Frozen-core error of the Ga 3d shell in a model of GaN

PROBLEM

Conventions. Hartree atomic units: lengths in a₀ = 0.5292 Å, energies in E_h = 27.21 eV, fields in E_h/(e a₀) = 51.42 V/Å. Potentials are potential energies of one electron. The model is non-relativistic and its parameters are assumed, so the results are the model's.

Reference state (free Ga atom). The 3d shell holds N = 10 independent electrons in the potential −Z/r, with assumed effective charge Z = 12. All other orbitals are s or p functions about the nucleus. The reduced radial 3d function is

P_ζ(r) = [(2ζ)⁷/6!]^(1/2) r³ exp(−ζr).

Write ζ₀ for the optimal exponent in the reference state and P₀ for the corresponding function.

Change on forming the crystal. An assumed δn = 1.5 electrons leave a spherical valence cloud whose density per electron is κ³exp(−κr)/(8π). The assumed κ = 1 a₀⁻¹ gives a mean radius 3/κ = 1.59 Å. The surroundings add a constant potential and an assumed uniform field F = 1 V/Å along z. The valence density and the surroundings are prescribed, and they act on the 3d shell electrostatically.

Allowed relaxation. The five doubly occupied orbitals are

φ_m ∝ [P_ζ Y_2m + c_m w Y_3m]/r,  m = −2, …, 2,

w(r) = [2r/ζ₀² + r²/(2ζ₀)] P₀(r),

each normalised, with real parameters ζ and c_m. "3d in the core" means ζ = ζ₀ and c_m = 0. "3d in the valence" means that ζ and c_m minimise the energy.

Tolerance. The cohesive energy of wurtzite GaN is 4.529 eV per atom (compiled value, Zoroddu 2001). The error allowed per Ga atom is 0.5 % of the cohesive energy of one Ga–N pair.

(a) Show that ΔE = E_frozen − E_relaxed is non-negative and of second order in the valence-induced potential δV.
(b) Find the breathing error caused by δn.
(c) Find the polarisation error caused by F.
(d) For F = 0, find the third-order term and compare with full minimisation.
(e) Decide whether 3d may stay in the core.

SOLUTION

(a) General formula

Let real parameters x_i label the core states, with x = 0 the reference. Premises:

1. For every x the core orbitals are orthonormal and orthogonal to the other occupied orbitals. The densities then add, and the core electron number is fixed.
2. The reference energy E₀(x) is smooth and has its minimum at x = 0, with positive definite Hessian K.
3. δV is independent of x and small enough that the perturbed minimum stays near x = 0.

The energy, up to terms independent of x, is

E(x) = E₀(x) + ∫ρ(x; r) δV(r) d³r,

with ρ the core electron density. Define ρ_i = ∂ρ/∂x_i at x = 0 and g_i = ∫ρ_i δV d³r. Stationarity removes the linear term of E₀:

E(x) = E(0) + Σ g_i x_i + ½ Σ x_i K_ij x_j + O(x³, x²δV).

E(0) is E_frozen. It already contains the whole first-order shift ∫ρ(0; r) δV d³r. The minimum lies at x = −K⁻¹g + O(δV²), so

ΔE = ½ Σ g_i (K⁻¹)_ij g_j + O(δV³).  (1)

To first order the induced density is δρ(r) = Σ ρ_i x_i = ∫χ_c(r, r′) δV(r′) d³r′. This identifies the core response function

χ_c(r, r′) = −Σ ρ_i(r) (K⁻¹)_ij ρ_j(r′),

and (1) becomes

ΔE = −½ ∬ δV(r) χ_c(r, r′) δV(r′) d³r d³r′ + O(δV³).  (2)

K is positive definite, so the quadratic term is non-negative. The full ΔE is non-negative too, because the minimisation runs over a set that contains x = 0. Fixed electron number gives ∫ρ_i d³r = 0, so a constant in δV costs nothing.

In the model, x = (y, c_m) with y = ζ − ζ₀. Premise 1 holds by angular symmetry: the φ_m differ in m and contain no s or p part. Dropping the constant,

δV = −δn v(r) + Fz,

where v is the potential of one electron in the valence cloud.

(b) Breathing

Averages over P_ζ² are ⟨rⁿ⟩ = (6 + n)!/[6! (2ζ)ⁿ]. The kinetic energy per electron is ζ²/2 and ⟨1/r⟩ = ζ/3. For c_m = 0,

E₀ = N(ζ²/2 − Zζ/3).

Hence ζ₀ = Z/3 = 4 a₀⁻¹, the orbital energy is ε₀ = −ζ₀²/2, and K_yy = N. The mean 3d radius is 7/(2ζ₀) = 0.463 Å.

The fraction of the valence cloud inside radius r is

q(r) = 1 − exp(−κr)(1 + κr + κ²r²/2).

Gauss's law, dv/dr = −q/r², with v → 0 at infinity gives

v(r) = [1 − exp(−κr)(1 + κr/2)]/r.

With u = 2ζ/(2ζ + κ), the average over the 3d density is

J(ζ) = ⟨v⟩ = (ζ/3)(1 − 4u⁶ + 3u⁷).

Changing ζ rescales r, so

J′ = dJ/dζ = −⟨r dv/dr⟩/ζ = ⟨q/r⟩/ζ = q̄/3,

q̄ = ⟨q/r⟩/⟨1/r⟩ = 1 − u⁶[1 + 6(1 − u) + 21(1 − u)²].

Thus q̄ is a weighted fraction of the valence charge lying inside the 3d shell. At ζ₀, g_y = −N q̄ δn/3, and the exponent relaxes by y = q̄ δn/3, as if Z had risen by q̄ δn. Part (c) shows that K does not couple y to the c_m, so (1) gives a separate breathing term:

ΔE_b = ½ k (δn)²,  k = (N q̄²/9) E_h.  (3)

Numbers: u = 0.8889, q̄ = 0.0500, y = 0.0250 a₀⁻¹, and k = 0.00278 E_h = 75.6 meV. Then

ΔE_b = ½ × 75.6 meV × (1.5)² = 85.0 meV.

(c) Polarisation

The field couples Y_2m to Y_3m through a_m = ⟨Y_3m|cos θ|Y_2m⟩, with

a_m² = (9 − m²)/35,  Σ a_m² = 1.

The radial Hamiltonian for l = 3 is h₃ = −½ d²/dr² + 6/r² − Z/r. With Z = 3ζ₀,

(h₃ − ε₀) r⁴exp(−ζ₀r) = ζ₀r³ exp(−ζ₀r),

(h₃ − ε₀) r⁵exp(−ζ₀r) = (2ζ₀r⁴ − 4r³) exp(−ζ₀r).

In the combination w the r³ terms cancel, leaving (h₃ − ε₀)w = rP₀. One integral therefore fixes both the stiffness and the coupling:

S = ⟨w|h₃ − ε₀|w⟩ = ⟨w|r|P₀⟩ = 2⟨r²⟩/ζ₀² + ⟨r³⟩/(2ζ₀) = 119/(2ζ₀⁴).

To second order an electron in φ_m gains the energy terms S c_m² + 2F a_m S c_m. No term y c_m appears, since the reference Hamiltonian conserves l. Counting both spins,

K_mm = 4S,  g_m = 4F a_m S,  c_m = −F a_m.

K is diagonal and positive, which confirms premise 2. The induced dipole is −∫z δρ d³r = −4S Σ a_m c_m = 4SF. The polarisability of this d → f relaxation is thus α = 4S, and (1) gives Σ g_m²/(2K_mm) = 2SF², that is

ΔE_F = ½ αF²,  α = 238/ζ₀⁴.  (4)

Numbers: α = 0.930 e²a₀²/E_h, a polarisability volume of 0.138 Å³, and F = 0.0194 E_h/(e a₀). Then

ΔE_F = 1.76 × 10⁻⁴ E_h = 4.78 meV.

(d) Third order

For F = 0 and c_m = 0 the energy at any ζ is

E(ζ) = N[ζ²/2 − Zζ/3 − δn J(ζ)].  (5)

Expand about ζ₀, with the derivatives of J taken there:

E − E_frozen = N[½(1 − δn J″)y² − δn J′y] + O(δn y³).

The minimum is at y = δn J′/(1 − δn J″) + O(δn³). Therefore

ΔE = ½ k (δn)² (1 + δn J″) + O(δn⁴),  (6)

J″ = −56 u⁶(1 − u)³/ζ₀ = −0.00947 in atomic units.

The last column below comes from numerical minimisation of (5). Energies are in meV.

δn | second order, (3) | through third order, (6) | full minimisation
0.5 | 9.45 | 9.40 | 9.40
1.5 | 85.03 | 83.82 | 83.85
3.0 | 340.12 | 330.45 | 330.83

At δn = 1.5 the second-order value exceeds the fully minimised one by 1.4 %.

(e) Core or valence

At second order the two errors add:

ΔE = ½ k (δn)² + ½ αF² = 89.8 meV per Ga atom.

The free atom is the reference and has no error. Freezing raises the energy of the crystal, so it lowers the model's cohesive energy per pair by ΔE. The tolerance is

τ = 0.5 % × 2 × 4.529 eV = 45.3 meV.

Since ΔE/τ = 1.98, a 3d shell frozen in the free atom fails the test, and 3d goes into the valence. At the given field that frozen shell would pass for

|δn| ≤ [(2τ − αF²)/k]^(1/2) = 1.04.

The error also depends on where the shell is frozen. To second order the y-dependent energy is ½N(y − q̄ δn/3)² plus a constant. Freeze the shell at y = q̄ n_r/3, its shape after removal of n_r electrons. The breathing error is then ½k(δn − n_r)² in the crystal and ½k n_r² in the atom, and the cohesive energy per pair is too low by

½ k δn (δn − 2n_r) + ½ αF².

For n_r = δn/2 the two breathing errors cancel in this energy difference. The remaining second-order error is 4.78 meV, which is below τ.

The plot below shows the error of the cohesive energy against δn for Z = 12 and κ = 1 a₀⁻¹, with the field F = 1 V/Å or without it. For the shell frozen in the free atom, the second-order error with the field crosses τ at δn = 1.04; the field adds only a constant 4.78 meV, and at F = 0 full minimisation stays close to the second-order curve. For the shell frozen at the fixed value n_r = 0.75, the second-order error changes sign but stays smaller in magnitude than τ over the whole range shown.

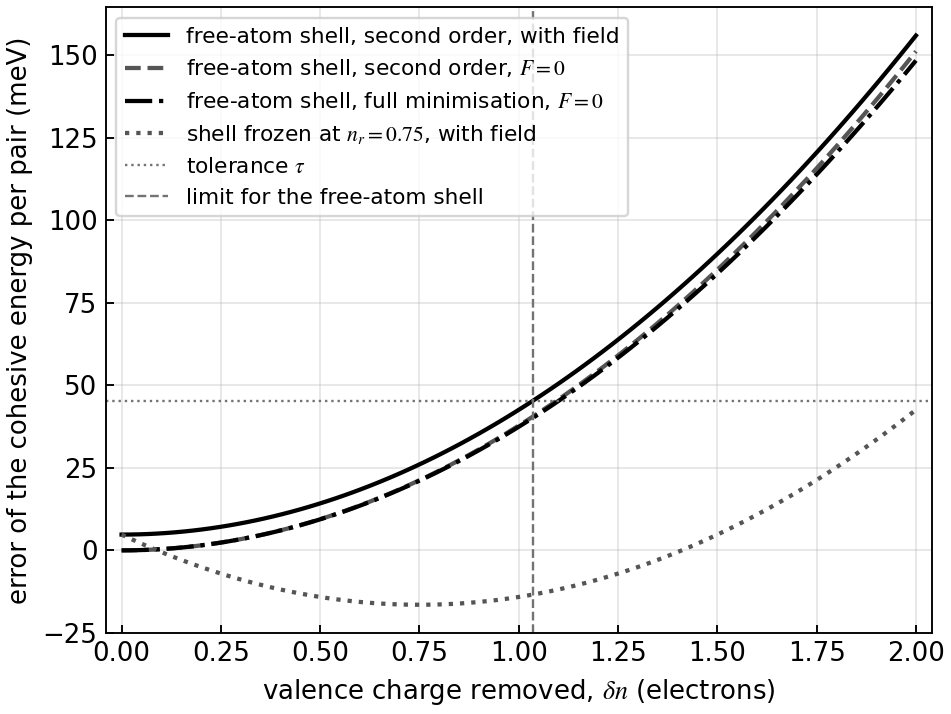

